# Two-laser suppression by superposed collector gratings: step heights from diffraction ratios

## Statement

A collector mirror carries two crossed binary gratings. Grating 1 varies along $x$, grating 2 along $y$, and their heights add:

$$H(x,y)=h_1b_1(x)+h_2b_2(y),\qquad b_1,b_2\in\{0,1\}.$$

Each grating has half duty. Light of wavelength $\lambda$ arrives at normal incidence. The model is scalar: every level reflects with the same coefficient, a height $H$ adds the phase $4\pi H/\lambda$, and the power in an order is the squared modulus of its Fourier coefficient. Put $x_j=2\pi h_j/\lambda$ for $j=1,2$.

**Suppression.** The zero-order power, divided by that of a flat mirror with the same reflectance, is

$$S(\lambda)=\cos^2\!\frac{2\pi h_1}{\lambda}\;\cos^2\!\frac{2\pi h_2}{\lambda}.$$

Hence $h_1=\lambda_A/4$ and $h_2=\lambda_B/4$ null the zero order at both $\lambda_A$ and $\lambda_B$.

**Inversion.** Let $P_{mn}$ be the power in order $m$ of grating 1 and order $n$ of grating 2. Define $Q_1=P_{00}/P_{10}$ and $Q_2=P_{00}/P_{01}$, with nonzero denominators. For $0<h_j<\lambda/2$ and $Q_j>0$, each ratio leaves two candidates,

$$h_j=\frac{\lambda}{4}+s\,\frac{\lambda}{2\pi}\arctan q_j,\qquad q_j=\frac{2}{\pi}\sqrt{Q_j},\qquad s=\pm1.$$

A second wavelength can select the sign, because the height is the same at both wavelengths.

**Errors.** To first order, a relative standard error $\epsilon$ in $Q_j$ gives the height error

$$\sigma=\frac{\lambda}{4\pi}\,\frac{q_j}{1+q_j^2}\,\epsilon .$$

## Problem

Two CO$_2$ laser lines have $\lambda_A=$ 10.6 µm and $\lambda_B=$ 10.2 µm. Grating 1 was meant to null line A and grating 2 to null line B. The following ratios are made for this exercise and rounded as data are.

| Line | $Q_1=P_{00}/P_{10}$ | $Q_2=P_{00}/P_{01}$ |
|---|---|---|
| A | 7.92 × 10⁻⁴ | 1.27 × 10⁻² |
| B | 1.57 × 10⁻² | 3.69 × 10⁻⁴ |

Each ratio has a relative standard error of 4 percent, rounding included. Each comes from its own pair of readings, and the four errors are independent. The wavelengths are taken as error-free, and both heights lie between 0 and $\lambda_B/2$. Find $h_1$, $h_2$ and the suppression at both lines, with their standard errors.

## Solution

### Candidates

The inversion and error formulas give:

| Grating | Line | $h$ for $s=-1$ (µm) | $h$ for $s=+1$ (µm) | $\sigma$ (nm) |
|---|---|---|---|---|
| 1 | A | 2.6198 | 2.6802 | 0.60 |
| 1 | B | 2.4208 | 2.6792 | 2.6 |
| 2 | A | 2.5292 | 2.7708 | 2.4 |
| 2 | B | 2.5301 | 2.5699 | 0.40 |

### Choice of sign

For each pair of signs, divide the distance between the two candidates by its standard error $\sqrt{\sigma_A^2+\sigma_B^2}$:

| $(s_A,s_B)$ | Grating 1 | Grating 2 |
|---|---|---|
| $(+,+)$ | 0.38 | 82 |
| $(+,-)$ | 98 | 99 |
| $(-,+)$ | 22 | 17 |
| $(-,-)$ | 75 | 0.40 |

For grating 1 the pair $(+,+)$ agrees within one standard error; for grating 2 the pair $(-,-)$ does. Every other pair differs by more than ten standard errors. The signs are thereby selected.

### Heights

For each grating, the two selected values combine with weights proportional to $1/\sigma^2$:

$$\bar h=\frac{h_A/\sigma_A^2+h_B/\sigma_B^2}{1/\sigma_A^2+1/\sigma_B^2},\qquad
\bar\sigma=\left(\frac1{\sigma_A^2}+\frac1{\sigma_B^2}\right)^{-1/2}.$$

The results are

- $h_1=$ 2.6802 µm, with standard error 0.59 nm;
- $h_2=$ 2.5301 µm, with standard error 0.39 nm.

Grating 1 is 30.2 nm higher than $\lambda_A/4$, and grating 2 is 19.9 nm lower than $\lambda_B/4$. Removing these two offsets restores both nulls of the model.

The height offsets move the two nulls outward from the laser lines, to 10.12 µm and 10.72 µm, so that neither line is fully suppressed. The curves show $S(\lambda)$ for the heights found, $h_1=$ 2.6802 µm and $h_2=$ 2.5301 µm, and for the intended heights $\lambda_A/4$ and $\lambda_B/4$, each pair held fixed as the wavelength varies.

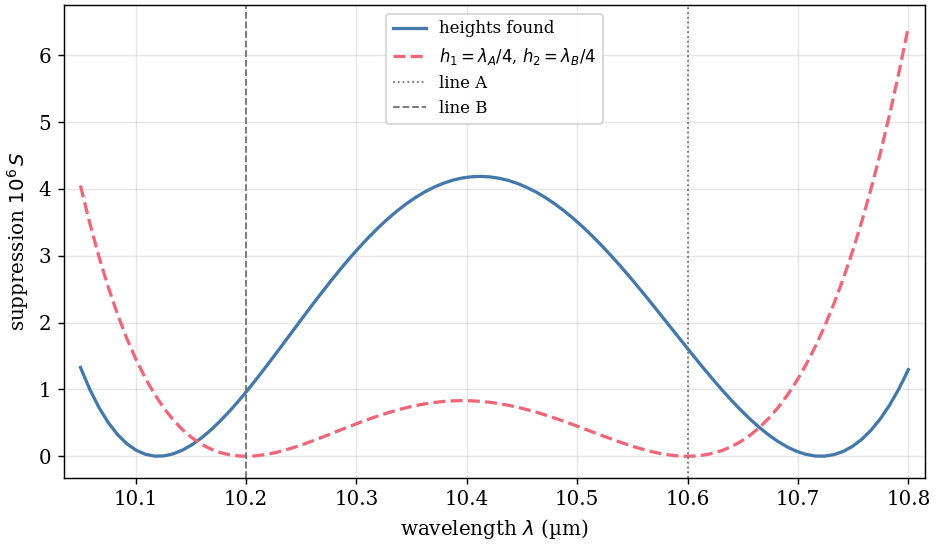

### Suppression

Inserting the heights in $S(\lambda)$ gives

| Line | $S$ | Relative standard error (percent) |
|---|---|---|
| A | 1.61 × 10⁻⁶ | 4.0 |
| B | 9.62 × 10⁻⁷ | 4.0 |

## Proofs

### Product law and nulls

Half duty gives each level of one grating the area fraction $1/2$. Since the gratings are crossed, their levels are statistically independent over a unit cell, and each of the four joint levels $0,h_1,h_2,h_1+h_2$ covers $1/4$ of the area. The mean field factor is

$$\frac{1+e^{2ix_1}+e^{2ix_2}+e^{2i(x_1+x_2)}}{4}
=\frac{1+e^{2ix_1}}2\;\frac{1+e^{2ix_2}}2
=e^{i(x_1+x_2)}\cos x_1\cos x_2 .$$

Its squared modulus is $S$. At $h_1=\lambda_A/4$ and $\lambda=\lambda_A$, $x_1=\pi/2$ and the first cosine vanishes for any $h_2$. The same argument with $h_2=\lambda_B/4$ gives the null at $\lambda_B$.

### Ratio of orders

Let $u$ be the position within one period of grating 1, in units of that period, with the raised half at $0<u<1/2$. The first-order coefficient is

$$a_1=\int_0^{1/2}e^{2ix_1}e^{-2\pi iu}\,du+\int_{1/2}^{1}e^{-2\pi iu}\,du
=\frac{e^{2ix_1}-1}{\pi i},$$

because the two integrals of $e^{-2\pi iu}$ are $1/(\pi i)$ and $-1/(\pi i)$. Therefore

$$|a_1|^2=\frac{4}{\pi^2}\sin^2x_1,\qquad |a_0|^2=\cos^2x_1 .$$

The coefficients of crossed gratings factorise. In $P_{00}/P_{10}$ the mirror reflectance, the incident power and the factor $\cos^2x_2$ cancel, which leaves

$$Q_1=\frac{\pi^2}{4}\cot^2x_1 .$$

Exchanging the gratings gives the same law for $Q_2$ and $x_2$.

### Two candidates

The law reads $|\cot x_j|=q_j$. On $0<x_j<\pi$ the cotangent falls monotonically from $+\infty$ to $-\infty$, so it takes each of the values $q_j$ and $-q_j$ once. These points are $x_j=\pi/2-\arctan q_j$ and $x_j=\pi/2+\arctan q_j$. Multiplication by $\lambda/2\pi$ gives the inversion formula.

### Errors of the heights

From $q_j\propto\sqrt{Q_j}$ follows $dq_j=\tfrac12q_j\,dQ_j/Q_j$. Differentiating the inversion formula,

$$dh_j=s\,\frac{\lambda}{2\pi}\frac{dq_j}{1+q_j^2}
=s\,\frac{\lambda}{4\pi}\frac{q_j}{1+q_j^2}\frac{dQ_j}{Q_j},$$

whose standard deviation is the stated $\sigma$. The factor $q/(1+q^2)$ has derivative $(1-q^2)/(1+q^2)^2$, so it grows with $q$ for $0<q<1$. At fixed wavelength and relative error, a ratio in this range therefore fixes the height more closely the nearer the grating is to its null. In the data, line A gives the smaller error for $h_1$ and line B for $h_2$.

### Weights

A weighted mean $wh_A+(1-w)h_B$ of independent values has variance $w^2\sigma_A^2+(1-w)^2\sigma_B^2$, with the $\sigma$ held fixed. Setting its derivative to zero gives

$$w=\frac{\sigma_B^2}{\sigma_A^2+\sigma_B^2}.$$

The second derivative $2(\sigma_A^2+\sigma_B^2)$ is positive, so this is the minimum. Inserting $w$ gives the stated $\bar h$ and $\bar\sigma$.

### Errors of the suppression

The logarithm of the product law has the differential

$$\frac{dS}{S}=-\frac{4\pi}{\lambda}\left(\tan x_1\,dh_1+\tan x_2\,dh_2\right).$$

The two mean heights use different ratios, so their errors are independent and

$$\frac{\sigma_S}{S}=\frac{4\pi}{\lambda}\sqrt{\tan^2x_1\,\bar\sigma_1^2+\tan^2x_2\,\bar\sigma_2^2}.$$

This expression, evaluated at each line, gives the last column of the suppression table.